# When can I use the simple formula for band bending?

Decide first what error you can accept; I'll take 5 mV. Then convert your high-frequency capacitance $C_{HF}$ to the depletion capacitance with $1/C_d = 1/C_{HF} - 1/C_{ox}$, where the oxide capacitance $C_{ox}$ is 1570 nF/cm² here. The curves are calculated for a silicon-like n-type MOS capacitor in depletion at 300 K, counting only majority carriers. Go across at your $1/C_d^2$ and compare where you meet each curve.

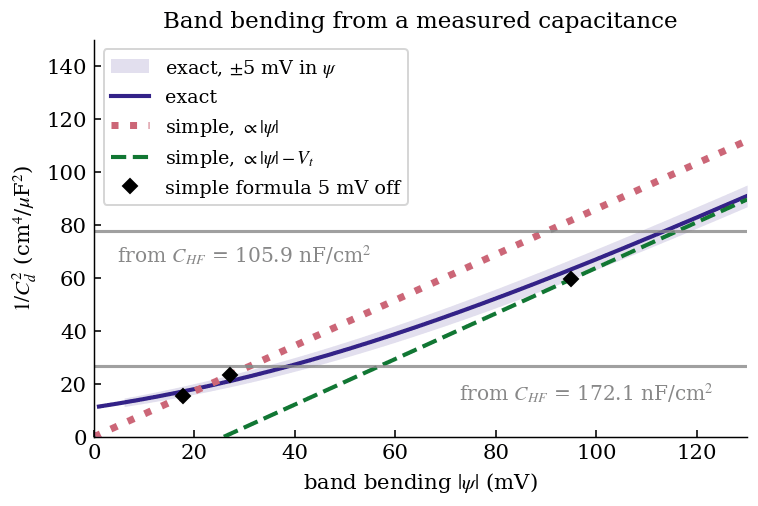

Along the upper grey line, the green dashed formula gives about 116 mV. The solid curve is only 2 or 3 mV to its left, so the formula passes. Along the lower line, both simple formulas miss by more than 5 mV: take your value from the solid curve.

**The range:** accept the dashed result from about 95 mV upward. The dotted formula works only between about 18 and 27 mV, where it happens to cross the exact curve. Further right its shortfall grows, from 8 mV on the lower grey line towards $V_t = kT/q \approx 26$ mV, the correction for electrons spilling into the depletion layer's edge.

Changing the doping rescales all three curves vertically by the same factor, so these millivolt limits stay put. You still need the right doping to draw the curves.

The run behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
